\textbf{Question.} The coherent spinodal of a regular solution is quoted as $kT_{\mathrm b}=2x(1-x)(W-\eta^2Yv)$. That is for an unbounded crystal, but the implanted layer I want to anneal, diamond-structure $\mathrm{Ge}_{0.20}\mathrm{Sn}_{0.80}$, has a free surface. Where does the assumption enter, and how far does the spinodal move without it?

\textbf{Answer.} It enters through the elastic energy, which a surface partly relaxes.

\textbf{Premises.} Let $x$ be the Sn fraction, $W$ the interaction energy per atom, $v$ the atomic volume, $k$ Boltzmann's constant, $a$ the lattice parameter and $\eta=d\ln a/dx$. Take linear isotropic elasticity, tension positive, with uniform Young's modulus $E$, Poisson ratio $\nu$ and biaxial modulus $Y=E/(1-\nu)$. The uniform alloy is unstressed, diffusion does not reshape the surface, and gradient and surface energies are omitted. The chemical free energy per atom is
\begin{equation}
f=Wx(1-x)+kT\,[x\ln x+(1-x)\ln(1-x)].
\end{equation}
A small coherent fluctuation $\delta x$ of zero mean costs $(2v)^{-1}(\partial^2f/\partial x^2)\int\delta x^2\,dV$, plus the elastic energy of its stress $\sigma$,
\begin{equation}
U=-\frac{\eta}{2}\int \delta x\,\mathrm{tr}\,\sigma\,dV\equiv\eta^2Y_{\mathrm{eff}}\int\delta x^2\,dV .
\end{equation}
The sum is negative below
\begin{equation}
T=\frac{2x(1-x)}{k}\,(W-\eta^2Y_{\mathrm{eff}}\,v).
\end{equation}

\textbf{Where the assumption enters.} Take $\delta x=\phi(z)\cos qy$, with $q>0$ and $\phi$ decaying at large distance. This is plane strain, so with $s=\sigma_{yy}+\sigma_{zz}$, Hooke's law and compatibility give
\begin{equation}
\mathrm{tr}\,\sigma=(1+\nu)s-E\eta\,\delta x,\qquad \nabla^2(s+Y\eta\,\delta x)=0 .
\end{equation}
In an unbounded crystal both harmonic solutions $e^{\pm qz}\cos qy$ diverge and are discarded. Then $s=-Y\eta\,\delta x$, $\mathrm{tr}\,\sigma=-2Y\eta\,\delta x$ and $Y_{\mathrm{eff}}=Y$. This gives your $T_{\mathrm b}$, which lies below the stress-free spinodal by $\Theta=2x(1-x)\eta^2Yv/k$.

\textbf{Dropping it.} In the half-space $z>0$ the decaying solution survives. With the Airy stress function $\chi(z)\cos qy$, whose Laplacian is $s$,
\begin{equation}
\chi''-q^2\chi=-Y\eta\,\phi+Ae^{-qz}.
\end{equation}
Zero surface traction means $\chi(0)=\chi'(0)=0$. Multiply by $e^{-qz}$ and integrate over $z$: the left side vanishes on integration by parts, so $A=2qY\eta J$ with $J=\int_0^\infty\phi\,e^{-qz}dz$. The trace gains $(1+\nu)Ae^{-qz}\cos qy$, and therefore
\begin{equation}
\frac{Y_{\mathrm{eff}}}{Y}=1-(1+\nu)\,\frac{qJ^2}{\int_0^\infty\phi^2\,dz}.
\end{equation}
For a fluctuation of depth $L$, $\phi=e^{-z/L}$, the instability temperature rises by
\begin{equation}
\Delta T=(1+\nu)\,\Theta\,\frac{2qL}{(1+qL)^2}.
\end{equation}
For $qL\gg1$ the first correction is thus $2(1+\nu)\Theta/(qL)$.

The spinodal is set by the fluctuation that becomes unstable first on cooling. Different lateral wave vectors decouple in the quadratic energy, and the Cauchy--Schwarz inequality gives $qJ^2\le\frac12\int_0^\infty\phi^2dz$, with equality for $\phi\propto e^{-qz}$. The optimum among all profiles is therefore $qL=1$, with $Y_{\mathrm{eff}}=(1-\nu)Y/2$ for any $q$:
\begin{equation}
T_{\mathrm s}=\frac{2x(1-x)}{k}\left(W-\frac{1-\nu}{2}\,\eta^2Yv\right)=T_{\mathrm b}+\frac{1+\nu}{2}\,\Theta .
\end{equation}

\textbf{Size.} Take a model alloy with $x=0.80$ and the assumed parameters $W=0.25$~eV, $\eta=0.13$, $Y=80$~GPa, $\nu=0.3$ and $a=0.63$~nm, with $v=a^3/8$ for the diamond structure. Its stress-free spinodal is 928~K. Since $\eta^2Yv=0.264$~eV exceeds $W$, the bulk formula gives a negative value, $T_{\mathrm b}=-51$~K: the unbounded model crystal resists small coherent fluctuations at every temperature.

At $qL=50$ the first correction is 50.9~K, against 49.0~K from the full expression. At $qL=1$ the shift reaches 637~K, independent of $W$, which is 65\% of $\Theta=979$~K. The model alloy is therefore unstable at its free surface below $T_{\mathrm s}=586$~K, although its bulk has no coherent spinodal at positive temperature.

The full expression for $\Delta T$ is compared with its first correction as a function of $qL$, at fixed $\Theta=979$~K and $\nu=0.3$. The two converge for deep fluctuations, but as $qL$ falls the first correction grows without bound, whereas the full shift peaks at $qL=1$ with the value $T_{\mathrm s}-T_{\mathrm b}=637$~K. Only fluctuations whose full shift lies above the lower horizontal line, $-T_{\mathrm b}=51$~K, become unstable at a positive temperature.

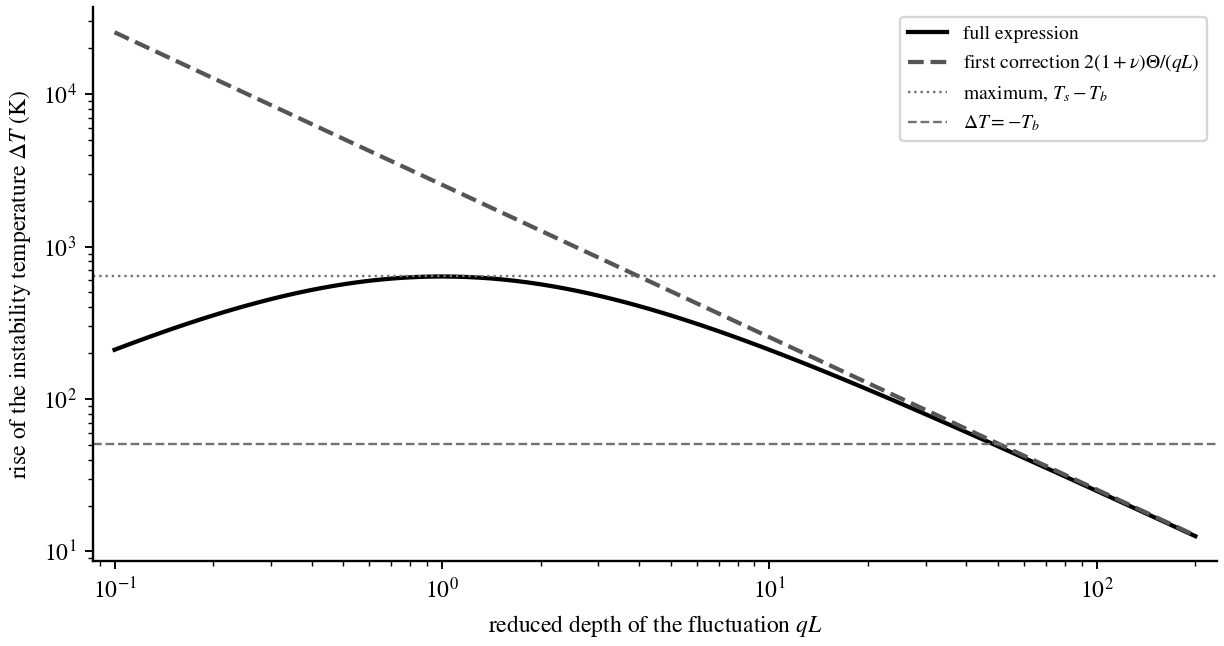

